# Lattice-switch Monte Carlo: free-energy difference between two crystal structures

## Statement

Two crystal structures $\alpha=A,B$ of the same $N$ atoms are described by common displacements $u$, taken from one common set $D$:

$$r=R_\alpha+L_\alpha u,\qquad |\det L_\alpha|=1 .$$

Here $r$, $R_\alpha$ and $u$ have $3N$ components, and $R_\alpha$ holds the lattice sites. Write $U_\alpha(u)=U(R_\alpha+L_\alpha u)$ and $\beta=1/(kT)$, with $k$ the Boltzmann constant. Each state $(u,\alpha)$ belongs to a macrostate $M$, and $\eta_\alpha(M)$ is a fixed, finite weight. The states are sampled with density

$$\pi(u,\alpha)\propto w_\alpha(u)=\exp[-\beta U_\alpha(u)+\eta_\alpha(M)] .$$

**Switch.** Keeping $u$ and changing the label $\alpha$ obeys detailed balance if the change is accepted with probability

$$\min\left(1,e^{-\beta\Delta U+\Delta\eta}\right).$$

**Free-energy difference.** Let $P_\alpha(M)$ be the joint probability of label and macrostate in the weighted sampling. Then

$$F_B-F_A=-kT\ln\frac{\sum_M P_B(M)\,e^{-\eta_B(M)}}{\sum_M P_A(M)\,e^{-\eta_A(M)}} .$$

**Error.** For $n$ independent, identically distributed round trips between the structures, the standard error to leading order at large $n$ is

$$\sigma\left(\frac{\Delta F}{N}\right)=\frac{kT\,s}{N\sqrt n},$$

where $s$ is the relative spread per round trip defined in Problem 6. At fixed $s$ the error falls as $1/(N\sqrt n)$.

The problems below prove these statements and apply them to fcc and hcp stackings of hard spheres.

## Problem 1. Common displacements

(a) Express $F_B-F_A$ through integrals over $u$. (b) Give a map with unit Jacobian between fcc and hcp stackings of close-packed layers.

**Solution.** (a) Define the free energy of structure $\alpha$, for one fixed assignment of atoms to sites, by $F_\alpha=-kT\ln Z_\alpha$. With the thermal wavelength $\Lambda$,

$$Z_\alpha=\Lambda^{-3N}\int e^{-\beta U(r)}dr=\Lambda^{-3N}|\det L_\alpha|\int_D e^{-\beta U_\alpha(u)}du .$$

The first integral runs over the image of $D$. The factor $\Lambda^{-3N}$ cancels in the ratio. For unit determinants,

$$F_B-F_A=-kT\ln\frac{\int_D e^{-\beta U_B(u)}du}{\int_D e^{-\beta U_A(u)}du}.$$

For other determinants the right side gains the term $-kT\ln(|\det L_B|/|\det L_A|)$.

(b) Let $d$ be the site spacing in a layer, with in-plane lattice vectors $a_1=d(1,0)$ and $a_2=d(1/2,\sqrt3/2)$. Put the layers at spacing $h=d\sqrt{2/3}$ and define $t=(a_1+a_2)/3$. Number the layers $\ell=0,1,2,\dots$ and shift them in the plane by

$$\text{fcc: }\ \ell\,t,\qquad \text{hcp: }\ (\ell\bmod 2)\,t .$$

The vectors $t$, $t-a_1$ and $t-a_2$ all have length $d/\sqrt3$. Since $d^2/3+h^2=d^2$, a site has three neighbours at distance $d$ in the layer on one side. The vectors $-t$, $-t+a_1$ and $-t+a_2$ give the same for a shift by $-t$. Both stackings therefore have six such neighbours in the plane and three in each adjacent layer.

The fcc stacking repeats after three layers, because $3t=a_1+a_2$ is a lattice vector. The hcp stacking repeats after two. A periodic box whose number of layers is a multiple of six holds both at the same volume and shape.

The switch from fcc to hcp translates layer $\ell$ by $[(\ell\bmod2)-\ell]\,t$ and leaves every displacement unchanged. Hence $L_A=L_B=1$, and the Jacobian is 1.

## Problem 2. Detailed balance of the switch

At each step a switch is proposed with a fixed probability $p$, independent of the state. Otherwise a symmetric displacement $u\to u'$ within $D$ is proposed at fixed label. Show that the stated acceptance rule leaves $\pi$ stationary.

**Solution.** The proposed switch takes $(u,A)$ to $(u,B)$, and the reverse proposal has the same probability $p$. With unit Jacobian the volume elements on both sides are equal. For $w_A,w_B>0$ the flow from $A$ to $B$ is proportional to

$$p\,w_A\min\left(1,\frac{w_B}{w_A}\right)=p\min(w_A,w_B).$$

The right side is symmetric in the labels, so the reverse flow is equal. The ratio in the rule is

$$\frac{w_B}{w_A}=\exp[-\beta(U_B-U_A)+\eta_B-\eta_A],$$

which is the stated exponential. If $w_B=0$, the switch from $A$ is rejected, and a run started at positive weight does not enter the state $(u,B)$.

The same argument with $w_\alpha(u')/w_\alpha(u)$ covers the displacement moves. Summing the balanced flows into any state gives its own weight again, so $\pi$ is stationary. If the moves also connect all states of positive weight, time averages converge to averages over $\pi$ by the ergodic theorem for Markov chains.

## Problem 3. Removing the weights

Derive the free-energy formula from the sampled probabilities $P_\alpha(M)$.

**Solution.** Let $Q$ be the sum over both labels of $\int_D w_\alpha\,du$, and let $\chi_{\alpha,M}(u)$ equal 1 if $(u,\alpha)$ belongs to $M$ and 0 otherwise. Then

$$P_\alpha(M)=\frac{e^{\eta_\alpha(M)}}{Q}\int_D\chi_{\alpha,M}(u)\,e^{-\beta U_\alpha(u)}du .$$

The weight stands before the integral because it is constant within a macrostate. Multiplication by $e^{-\eta_\alpha(M)}$ removes it. Each $u$ belongs to one macrostate for a given label, so summation over $M$ gives

$$\sum_M P_\alpha(M)e^{-\eta_\alpha(M)}=\frac1Q\int_D e^{-\beta U_\alpha(u)}du .$$

The ratio for $B$ and $A$ cancels $Q$. Problem 1 then gives the stated formula. A constant added to all weights multiplies both sums by the same factor and drops out.

The label must be recorded with $M$: if a macrostate occurs in both structures, each sum takes the part with its own label.

## Problem 4. A six-state check

A model system has six states in a line, $j=0,\dots,5$. The first three belong to $A$, the last three to $B$. The assumed Boltzmann factors $g_j=e^{-\beta U_j}$ and weights $\eta_j$ are listed below. A step to $j+1$ or $j-1$ is proposed with probability 1/2 each; steps beyond the ends are rejected. The link between $j=2$ and $j=3$ is the switch. Find the sampled probabilities and recover the free-energy difference.

**Solution.** Every link uses the acceptance probability $\min(1,e^{-\beta\Delta U+\Delta\eta})$. Half of it is the step probability $a_{i,j}$ from $i$ to the neighbour $j$. In the stationary state the total probability to the left of each link is constant, so the flows across the link are equal:

$$P_j\,a_{j,j+1}=P_{j+1}\,a_{j+1,j}.$$

With $\sum_jP_j=1$ this fixes the $P_j$. The table lists them with the assumed $g_j$ and $\eta_j$. The last column shows $P_je^{-\eta_j}$ divided by its value at $j=2$.

| Label | $j$ | $M$ | $g_j$ (assumed) | $\eta_j$ (assumed) | $P_j$ | Reweighted |
|---|---|---|---|---|---|---|
| A | 0 | 2 | 20 | 0 | 0.207 | 20.0 |
| A | 1 | 1 | 5 | 1 | 0.141 | 5.00 |
| A | 2 | 0 | 1 | 3 | 0.208 | 1.00 |
| B | 3 | 0 | 1 | 3 | 0.208 | 1.00 |
| B | 4 | −1 | 4 | 1 | 0.113 | 4.00 |
| B | 5 | −2 | 12 | 0 | 0.124 | 12.0 |

The reweighted column reproduces the Boltzmann factors. The formula gives $F_B-F_A$ = 0.425 $kT$, equal to the direct result

$$-kT\ln\frac{g_3+g_4+g_5}{g_0+g_1+g_2}.$$

The label populations without reweighting would give 0.223 $kT$, which is the free-energy difference of the weighted system.

## Problem 5. Hard spheres and the gateway

For hard spheres $U=0$ without overlaps and $U=\infty$ otherwise. Let $n_\alpha(u)$ be the number of overlapping pairs when the displacements $u$ are placed on lattice $\alpha$. Take

$$M(u)=n_B(u)-n_A(u)$$

and one weight function $\eta(M)$ for both labels. Find when a switch succeeds, and relate $\Delta F$ to the probability of the states from which it succeeds.

**Solution.** A sampled state with label $A$ has $n_A=0$, so $M=n_B\ge0$. A sampled state with label $B$ has $n_B=0$, so $M=-n_A\le0$. The value $M=0$ means no overlaps on either lattice. This is the gateway.

For $M\ne0$ the switch would create overlaps and is rejected. At $M=0$ both energies vanish. The displacements do not change, so neither does $M$, and $\Delta\eta=0$. The switch is then accepted with probability 1.

Let $V_\alpha$ be the volume of displacements in $D$ without overlaps on lattice $\alpha$, and $v_0>0$ the volume without overlaps on either. In unweighted sampling within one structure, the gateway has probability

$$p_\alpha(0)=\frac{v_0}{V_\alpha}.$$

The volume $v_0$ is common to both structures. Therefore

$$F_B-F_A=-kT\ln\frac{V_B}{V_A}=kT\ln\frac{p_B(0)}{p_A(0)} .$$

The structure with the lower free energy has the less probable gateway.

## Problem 6. Error and round trips

(a) Derive the error for independent round trips. (b) Find $s$ and the mean duration of a round trip for a flat random walk in $M$.

**Solution.** (a) A round trip starts on arrival at a chosen end state in $A$, visits a chosen end state in $B$, and finishes on the next arrival at the first. Let trip $i$ contribute $a_i$ and $b_i$ to the reweighted sums of $A$ and $B$. The pairs are taken as independent and identically distributed, with positive means $\mu_a,\mu_b$ and finite variances. The estimator is

$$\widehat{\Delta F}=-kT\ln\frac{\sum_i b_i}{\sum_i a_i}.$$

Expanding the logarithm to first order about the means gives, at large $n$,

$$\operatorname{Var}\widehat{\Delta F}=\frac{(kT)^2s^2}{n},\qquad s^2=\operatorname{Var}\left(\frac{b}{\mu_b}-\frac{a}{\mu_a}\right).$$

The square root divided by $N$ is the stated error.

(b) The model has macrostates $j=0,\dots,K$ in a line. Structure $A$ has one bin for each $M=0,\dots,m-1$ and an end bin for all $M\ge m$. Structure $B$ has the mirror image, so $K+1=2(m+1)$. The link in the middle is the switch. The model assumes that:

- the bin index is a Markov chain with steps $\pm1$ of probability 1/2 each, where a step beyond an end is rejected;
- the unweighted probability of each structure lies in its end bin, so that the other terms are dropped from both sums.

The transition matrix is symmetric, so all bins are sampled equally.

*Duration.* Let $D_j$ be the mean number of steps from $j$ to the first arrival at $j+1$. At the end, $D_0=2$. Elsewhere a step back must first be recovered:

$$D_j=1+\tfrac12(D_{j-1}+D_j)\quad\Rightarrow\quad D_j=D_{j-1}+2=2(j+1).$$

The sum over $j=0,\dots,K-1$ is $K(K+1)$. By symmetry the round trip takes on average

$$\tau=2(K+1)K.$$

*Spread.* From an end bin the walk steps inwards with probability 1/2. From there it reaches the other end before returning with probability $1/K$, because this probability is linear in $j$. Each step spent at the end is thus the last before a crossing with probability $q=(1/K)/2$. The number of steps spent there per trip is geometric, with mean $1/q$ and variance $(1-q)/q^2$. Its relative variance is $1-q$. The counts at the two ends are independent by the Markov property, so

$$s^2=2(1-q)=2-\frac1K .$$

*Fixed run length.* In a long run of $t$ steps, $n=t/\tau$ to leading order, and

$$\sigma\left(\frac{\Delta F}{N}\right)=\frac{2(kT)}{N}\sqrt{\frac{(K-1/2)(K+1)}{t}} .$$

If $m=cN$ with constant $c$, this tends to $4c\,kT/\sqrt t$ for large $N$. The gain from $1/N$ at fixed $n$ is then offset by the longer trips.

## Problem 7. Fcc and hcp hard spheres

A crystal of 216 hard spheres has six layers of $6\times6$ sites. The periodic box is that of Problem 1, with fcc as $A$ and hcp as $B$. The macrostate walk is that of Problem 6 with an assumed depth $m=cN$, $c$ = 0.5. An illustrative record, given for this exercise, contains:

- 4300 round trips;
- 1.88 × 10⁶ steps in the fcc end bin, with weight $\eta$ = 0;
- 1.85 × 10⁶ steps in the hcp end bin, with weight $\eta$ = 0.2.

Find the free-energy and entropy differences per sphere with their error. Then find the effort needed for an error of 0.0001 $kT$ per sphere in this box and in one with twelve layers of $12\times12$ sites.

**Solution.** With the end bins carrying the sums, the formula of Problem 3 becomes

$$\frac{F_{hcp}-F_{fcc}}{kT}=-\ln\frac{v_{hcp}\,e^{-\eta_{hcp}}}{v_{fcc}\,e^{-\eta_{fcc}}}=\ln\frac{v_{fcc}}{v_{hcp}}+\eta_{hcp}-\eta_{fcc},$$

where $v$ denotes the recorded steps. The result is 0.216 for the whole crystal, or 0.00100 per sphere.

The walk has $K$ = 217. Its flat-walk spread is $s$ = 1.41, and the standard error per sphere is

$$\frac{\sigma}{kT}=\frac{s}{N\sqrt n},$$

which equals 9.97 × 10⁻⁵. The difference exceeds nine standard errors.

The potential energy is zero in both structures and the mean kinetic energies are equal. Hence $\Delta F=-T\Delta S$, and

$$\frac{S_{fcc}-S_{hcp}}{Nk}=\frac{F_{hcp}-F_{fcc}}{NkT},$$

which is 0.00100. In this record fcc has the higher entropy and the lower free energy. Without weights, the ratio of hcp to fcc probability for the whole crystal would be 0.806. By Problem 5 the gateway is more probable within hcp than within fcc by the factor 1.24.

For a target error $\delta\,kT$ per sphere, the number of trips and steps follow from Problem 6:

$$n=\frac{2-1/K}{(N\delta)^2},\qquad t=2(K+1)K\,n .$$

| $N$ | $K$ | Round trips $n$ | Walk steps $t$ |
|---|---|---|---|
| 216 | 217 | 4280 | 4.05 × 10⁸ |
| 1728 | 1729 | 67.0 | 4.01 × 10⁸ |

The larger box needs fewer round trips by a factor of 63.9. Each trip is longer, and the required numbers of walk steps, smaller box to larger, have the ratio 1.01.

Does a larger crystal need more sampling to reach the same error per sphere? The plot shows the required round trips $n$, the mean steps per trip $\tau$ and the total walk steps $t=n\tau$ against $N$, with $\delta$ = 0.0001 and $c$ = 0.5 held fixed. As $N$ grows, $n$ falls and $\tau$ rises, while their product stays almost constant.

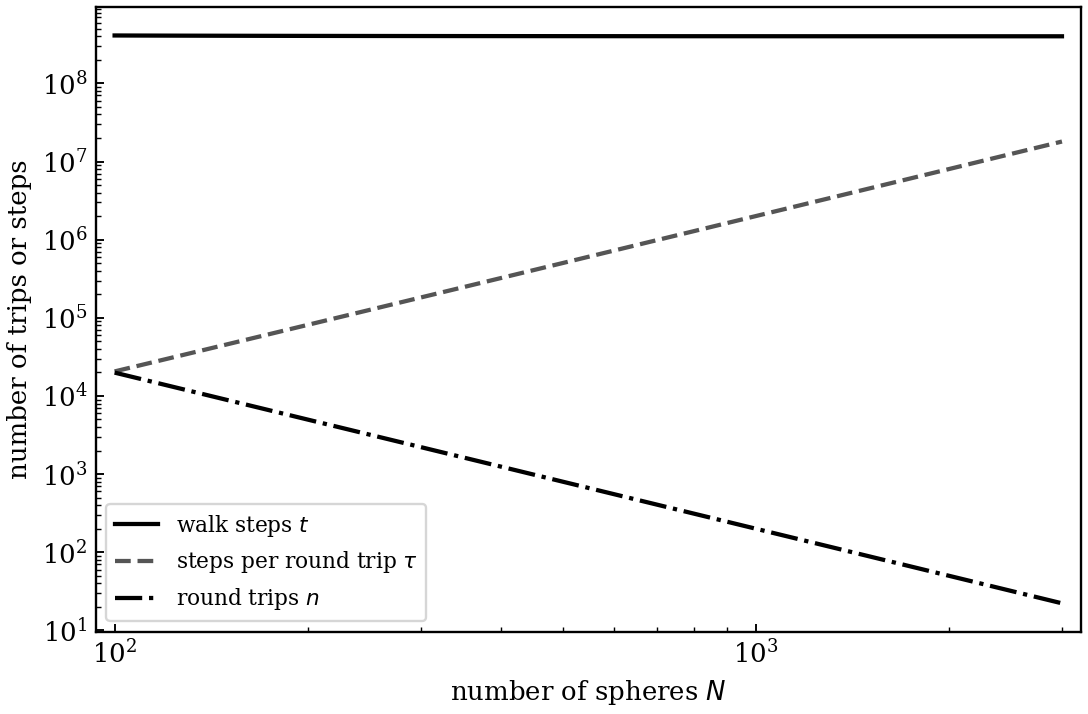

